\section{Three tensors from one energy}

Infrared absorption, Raman scattering and hyper-Raman scattering probe three different derivatives of one function, the energy of a molecule or localised centre in an electric field. Symmetry decides which vibrations can enter each derivative. The derivation rests on these premises.

\begin{enumerate}
\item The nuclei move on the energy surface $W(\mathbf F,Q)$ of a non-degenerate electronic ground state, where $\mathbf F$ is a uniform electric field. $W$ is smooth near $\mathbf F=0$, $Q=0$, and there is no magnetic field.
\item $Q=(Q_1,Q_2,\dots)$ are real, mass-weighted normal coordinates. The equilibrium $Q=0$ has the finite point group $G$. The vibrations are harmonic, and the tensors below are kept to first order in $Q$.
\item The static tensors are used for the optical fields as well.
\end{enumerate}

With summation over repeated Cartesian indices, the expansion in the field is
\begin{equation}
W=W_0-\mu_iF_i-\tfrac12\alpha_{ij}F_iF_j-\tfrac16\beta_{ijk}F_iF_jF_k-\dots
\label{eq:W}
\end{equation}
The coefficients depend on $Q$. They are the dipole moment $\mu$, the polarisability $\alpha$ and the hyperpolarisability $\beta$. Since partial derivatives of a smooth function commute, $\alpha$ is symmetric in its two indices and $\beta$ in all three. They have 6 and 10 independent components. The dipole in the field is
\begin{equation}
p_i=-\frac{\partial W}{\partial F_i}=\mu_i+\alpha_{ij}F_j+\tfrac12\beta_{ijk}F_jF_k+\dots
\end{equation}
Infrared absorption uses the first term, Raman scattering the second and hyper-Raman scattering, which takes two laser photons, the third.

\section{From matrix element to symmetry condition}

Let $T_I$ stand for the components of one of the three tensors, with $I$ running over its independent components. To first order,
\begin{equation}
T_I(Q)=T_I(0)+\sum_a A_{Ia}Q_a,\qquad A_{Ia}=\left.\frac{\partial T_I}{\partial Q_a}\right|_{Q=0}.
\end{equation}
A fundamental transition raises one mode $a$, of angular frequency $\omega_a$, from its ground state to its first excited state. The constant $T_I(0)$ drops out because the two states are orthogonal. With $Q_a=\sqrt{\hbar/\omega_a}\,\xi$, the two wavefunctions are $\pi^{-1/4}e^{-\xi^2/2}$ and $\sqrt2\,\xi\,\pi^{-1/4}e^{-\xi^2/2}$, so
\begin{equation}
\langle1_a|T_I|0\rangle=A_{Ia}\sqrt{\frac{\hbar}{\omega_a}}\int_{-\infty}^{\infty}\frac{\sqrt2\,\xi^2e^{-\xi^2}}{\sqrt\pi}\,d\xi=A_{Ia}\sqrt{\frac{\hbar}{2\omega_a}} .
\end{equation}
The fundamental is therefore forbidden in a process when all its $A_{Ia}$ vanish.

An operation $R$ of $G$ rotates the displacements and exchanges equivalent nuclei, which have equal masses. It acts on the normal coordinates of one mode by a real orthogonal matrix $D(R)$. A mode here means a set of coordinates of equal frequency that carries one irreducible representation $\Gamma$. Turning the field and the nuclei together leaves the energy unchanged:
\begin{equation}
W(R\mathbf F,D(R)Q)=W(\mathbf F,Q).
\end{equation}
Differentiation with respect to $\mathbf F$ gives $T(D(R)Q)=\tau(R)T(Q)$, where $\tau(R)$ applies $R$ to each tensor index. Differentiation with respect to $Q$ at $Q=0$ then gives $AD(R)=\tau(R)A$. Since $D$ is orthogonal,
\begin{equation}
A=\tau(R)\,A\,D(R)^{\mathsf T}\qquad\text{for every }R\in G.
\label{eq:inv}
\end{equation}

Equation \eqref{eq:inv} says that the array $A$ is invariant under $\tau(R)\otimes D(R)$. Define the average
\begin{equation}
P=\frac1{|G|}\sum_{R\in G}\tau(R)\otimes D(R).
\end{equation}
Multiplying $P$ by one of its terms merely reorders the sum, so $P^2=P$. Every array $PA$ is invariant, and every invariant array satisfies $PA=A$. Thus $P$ projects onto the allowed arrays, and its trace is their number:
\begin{equation}
n_T(\Gamma)=\frac1{|G|}\sum_{R\in G}\chi_T(R)\,\chi_\Gamma(R).
\label{eq:n}
\end{equation}
Here $\chi_T$ and $\chi_\Gamma$ are the traces of $\tau$ and $D$. If $n_T(\Gamma)=0$, the fundamental is forbidden. If $n_T(\Gamma)\ge1$, symmetry permits it and leaves $n_T(\Gamma)$ free constants. In what follows, ``active'' means permitted in this sense.

\section{The characters}

Every real orthogonal $3\times3$ matrix can be brought, by a choice of axes, to the form
\begin{equation}
R=\begin{pmatrix}\cos\theta&-\sin\theta&0\\ \sin\theta&\cos\theta&0\\0&0&\eta\end{pmatrix},\qquad \eta=\det R=\pm1 .
\end{equation}
Proper rotations have $\eta=+1$. An improper operation, $\eta=-1$, is a rotation by $\theta$ combined with reflection in the plane perpendicular to the axis. In this convention a mirror has $\theta=0$ and the inversion has $\theta=\pi$. Write $c=\cos\theta$.

\subsection{Electric and magnetic dipole}

The electric dipole is a polar vector, so its character is the trace of $R$:
\begin{equation}
\chi_\mu=2c+\eta .
\end{equation}
A magnetic dipole, like an infinitesimal rotation, is built from a cross product. The identity $(R\mathbf a)\times(R\mathbf b)=(\det R)\,R(\mathbf a\times\mathbf b)$ shows that it transforms with $\eta R$. With $\eta^2=1$,
\begin{equation}
\chi_m=\eta(2c+\eta)=1+2\eta c .
\end{equation}

\subsection{Polarisability}

The eigenvalues of $R$ are $\lambda_1=e^{i\theta}$, $\lambda_2=e^{-i\theta}$ and $\lambda_3=\eta$. The symmetrised products of two eigenvectors form a basis of the symmetric second-rank tensors. Each is an eigenvector of $\tau(R)$ whose eigenvalue is the product of the two $\lambda$. The trace is the sum of the six products:
\begin{align}
\chi_\alpha&=\lambda_1^2+\lambda_2^2+\lambda_3^2+\lambda_1\lambda_2+\lambda_3(\lambda_1+\lambda_2)\nonumber\\
&=2\cos2\theta+1+1+2\eta c .
\end{align}
Inserting $\cos2\theta=2c^2-1$ gives
\begin{equation}
\chi_\alpha=4c^2+2\eta c=2c(2c+\eta).
\end{equation}

\subsection{Hyperpolarisability}

The symmetrised products of three eigenvectors give ten eigenvalues. Sort them by the power of $\lambda_3=\eta$:
\begin{equation}
\begin{array}{ll}
\text{power 0:}&\lambda_1^3+\lambda_1^2\lambda_2+\lambda_1\lambda_2^2+\lambda_2^3=2\cos3\theta+2c\\
\text{power 1:}&\eta(\lambda_1^2+\lambda_1\lambda_2+\lambda_2^2)=\eta(2\cos2\theta+1)\\
\text{power 2:}&\eta^2(\lambda_1+\lambda_2)=2c\\
\text{power 3:}&\eta^3=\eta
\end{array}
\end{equation}
With $\cos3\theta=4c^3-3c$, the sum is
\begin{align}
\chi_\beta&=(8c^3-6c)+4c+\eta(4c^2-2)+2\eta\nonumber\\
&=8c^3+4\eta c^2-2c=2c(4c^2+2\eta c-1).
\end{align}

In the notation with the upper sign for proper and the lower sign for improper operations, the four results read
\begin{equation}
\begin{aligned}
\chi_\mu&=2c\pm1, &\chi_m&=1\pm2c,\\
\chi_\alpha&=2c(2c\pm1), &\chi_\beta&=2c(4c^2\pm2c-1).
\end{aligned}
\label{eq:chars}
\end{equation}
For the identity they give the dimensions 3, 3, 6 and 10.

The character $\chi_\beta$ changes sign three times between the identity and a half-turn, whereas $\chi_\alpha$ does so twice and $\chi_\mu$ once. The plot shows these characters against the rotation angle $\theta$ for proper operations, $\eta=+1$, for which $\chi_m$ coincides with $\chi_\mu$. At $\theta=120^\circ$, a threefold rotation, $\chi_\mu$ and $\chi_\alpha$ vanish together while $\chi_\beta$ stays positive.

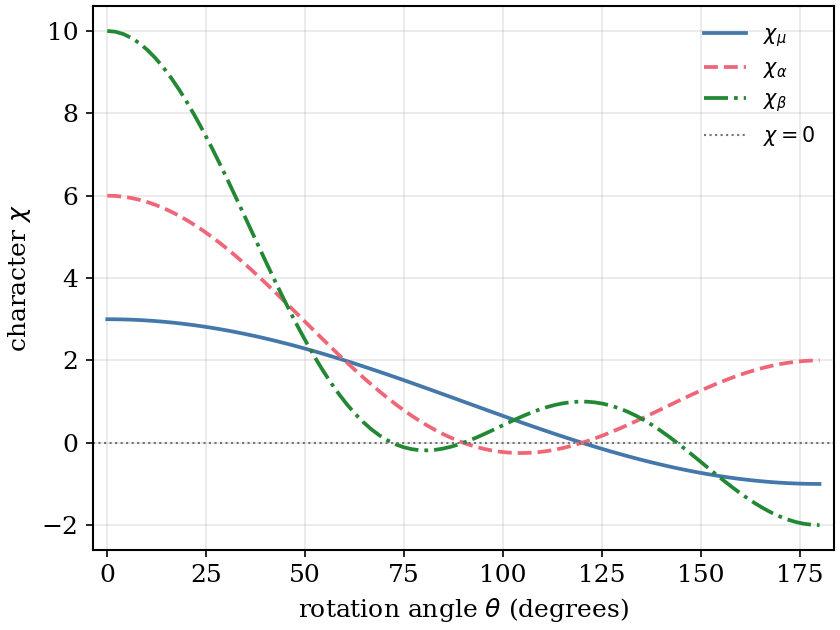

\section{Mutual exclusion and silent modes}

\subsection{Centres with inversion}

Let $G$ contain the inversion $i$. It commutes with every operation and $i^2=1$, so the eigenspaces of $D(i)$, with eigenvalues $+1$ and $-1$, are each mapped into themselves by the whole group. Irreducibility leaves one of them, hence $D(i)=p$ times the unit matrix with $p=+1$ (label $g$) or $p=-1$ (label $u$). On a tensor of rank $k$ the inversion gives $\tau(i)=(-1)^k$. Equation \eqref{eq:inv} becomes
\begin{equation}
A=(-1)^k\,p\,A .
\end{equation}
So $A=0$ unless $p=(-1)^k$. Infrared activity ($k=1$) requires a $u$ mode, Raman activity ($k=2$) a $g$ mode, and hyper-Raman activity ($k=3$) a $u$ mode. No fundamental of a centrosymmetric system is active in both infrared absorption and Raman scattering. This is mutual exclusion.

\subsection{Infrared-active modes are hyper-Raman active}

This statement needs no inversion centre. From any vector $\mathbf v$ form the symmetric tensor
\begin{equation}
B_{ijk}(\mathbf v)=\delta_{ij}v_k+\delta_{ik}v_j+\delta_{jk}v_i .
\end{equation}
Orthogonal operations leave $\delta_{ij}$ unchanged, so rotating $\mathbf v$ rotates $B$. Setting $i=j$ and summing gives
\begin{equation}
\sum_iB_{iik}=3v_k+v_k+v_k=5v_k ,
\end{equation}
so $B$ vanishes only if $\mathbf v$ does. Apply this map to the columns of an allowed dipole array $A$. The result is an allowed hyperpolarisability array, and independent arrays stay independent. Therefore
\begin{equation}
n_\beta(\Gamma)\ge n_\mu(\Gamma).
\end{equation}
Every infrared-active mode is hyper-Raman active. The other seven components of $\beta$ have the character
\begin{equation}
\chi_\beta-\chi_\mu=8c^3+4\eta c^2-4c-\eta ,
\end{equation}
and they can admit modes that the dipole does not.

\subsection{Silent modes}

Call a mode silent if $n_\mu=n_\alpha=0$. It gives no fundamental in infrared absorption or Raman scattering under the premises. It is hyper-Raman active if $n_\beta\ge1$. With an inversion centre, a silent $g$ mode has $n_\beta=0$, so a silent mode that hyper-Raman scattering can reach must be a $u$ mode.

\section{Illustration: the silent mode of an octahedral process gas}

Take the process gas SF$_6$, modelled as a regular octahedron with sulfur at the centre and fluorine at the six corners. This assumed geometry has the point group $O_h$, with $|G|=48$ operations.

\subsection{Characters by class}

Let $N$ be the number of atoms that an operation leaves in place. An atom that moves to another site contributes nothing to the trace over Cartesian displacements, and an atom that stays contributes $\chi_\mu$. Removing the three translations and the three rotations gives
\begin{equation}
\chi_{\rm vib}=N\chi_\mu-\chi_\mu-\chi_m .
\label{eq:vib}
\end{equation}
The fourfold axes, which carry $C_4$ and $C_2$, pass through the centre and two corners. The axes of $C_3$ and $C_2'$ meet no corner. The mirrors $\sigma_h$ contain four corners and the mirrors $\sigma_d$ two. The operations $i$, $S_6$ and $S_4$ fix the centre alone. Equations \eqref{eq:chars} and \eqref{eq:vib} then yield
\begin{equation}
\begin{array}{l|rrr|rrrr}
\text{class}&c&\eta&N&\chi_\mu&\chi_\alpha&\chi_\beta&\chi_{\rm vib}\\\hline
E&1&1&7&3&6&10&15\\
8C_3&-\frac12&1&1&0&0&1&0\\
6C_2'&-1&1&1&-1&2&-2&1\\
6C_4&0&1&3&1&0&0&1\\
3C_2&-1&1&3&-1&2&-2&-1\\
i&-1&-1&1&-3&6&-10&-3\\
8S_6&\frac12&-1&1&0&0&-1&0\\
6\sigma_d&1&-1&3&1&2&2&3\\
6S_4&0&-1&1&-1&0&0&-1\\
3\sigma_h&1&-1&5&1&2&2&5
\end{array}
\end{equation}

The irreducible characters for the proper classes are
\begin{equation}
\begin{array}{l|rrrrr}
&E&8C_3&6C_2'&6C_4&3C_2\\\hline
A_1&1&1&1&1&1\\
A_2&1&1&-1&-1&1\\
E&2&-1&0&0&2\\
T_1&3&0&-1&1&-1\\
T_2&3&0&1&-1&-1
\end{array}
\end{equation}
The last five classes of $O_h$ are the inversion times these five, in the same order. Their characters are the same for $g$ and have the opposite sign for $u$.

\subsection{Counting}

For $T_{2u}$ and the odd tensors $\mu$ and $\beta$, the improper half of the sum \eqref{eq:n} equals the proper half. The proper half suffices, divided by $|G|/2$:
\begin{align}
n_\mu(T_{2u})&=\frac{3\cdot3+0+6\cdot1\cdot(-1)+6\cdot(-1)\cdot1+3\cdot(-1)\cdot(-1)}{24}=0,\\
n_\beta(T_{2u})&=\frac{3\cdot10+0+6\cdot1\cdot(-2)+0+3\cdot(-1)\cdot(-2)}{24}=1.
\end{align}
The same rule for every representation, with $n_{\rm vib}$ obtained by putting $\chi_{\rm vib}$ in place of $\chi_T$, gives
\begin{equation}
\begin{array}{l|rrrr}
\Gamma&n_{\rm vib}&n_\mu&n_\alpha&n_\beta\\\hline
A_{1g}&1&0&1&0\\
A_{2g}&0&0&0&0\\
E_g&1&0&1&0\\
T_{1g}&0&0&0&0\\
T_{2g}&1&0&1&0\\
A_{1u}&0&0&0&0\\
A_{2u}&0&0&0&1\\
E_u&0&0&0&0\\
T_{1u}&2&1&0&2\\
T_{2u}&1&0&0&1
\end{array}
\end{equation}
The $A_{1g}$, $E_g$ and $T_{2g}$ modes are Raman active. The two $T_{1u}$ modes are active in infrared absorption and in hyper-Raman scattering. The $T_{2u}$ mode is silent and hyper-Raman active.

\subsection{The allowed coupling and its spectral line}

Put the coordinate axes through the corners. One partner $Q_z$ of the $T_{2u}$ mode moves the corners on $\pm x$ along $+z$ and those on $\pm y$ along $-z$. It transforms like $z(x^2-y^2)$, and $Q_x$, $Q_y$ follow by cyclic exchange. The invariant energy term is therefore
\begin{equation}
-\tfrac12b\left[Q_zF_z(F_x^2-F_y^2)+Q_xF_x(F_y^2-F_z^2)+Q_yF_y(F_z^2-F_x^2)\right],
\end{equation}
with one constant $b$, as $n_\beta(T_{2u})=1$ demands. Comparison with \eqref{eq:W} gives $\beta_{xxz}=-\beta_{yyz}=bQ_z$.

In the hyper-Raman process that creates one vibrational quantum, two laser photons of vacuum wavelength $\lambda_L$ are absorbed and one photon of wavelength $\lambda_s$ is emitted. For a mode of wavenumber $\tilde\nu$, energy conservation reads
\begin{equation}
\frac{2hc_0}{\lambda_L}=\frac{hc_0}{\lambda_s}+hc_0\tilde\nu
\quad\Longrightarrow\quad
\lambda_s=\frac1{2/\lambda_L-\tilde\nu},
\end{equation}
where $c_0$ is the speed of light. For a laser at $1064$ nm and an assumed $T_{2u}$ wavenumber of $350$ cm$^{-1}$, the model places the line at $\lambda_s=542.1$ nm, on the long-wavelength side of the second harmonic at $532.0$ nm.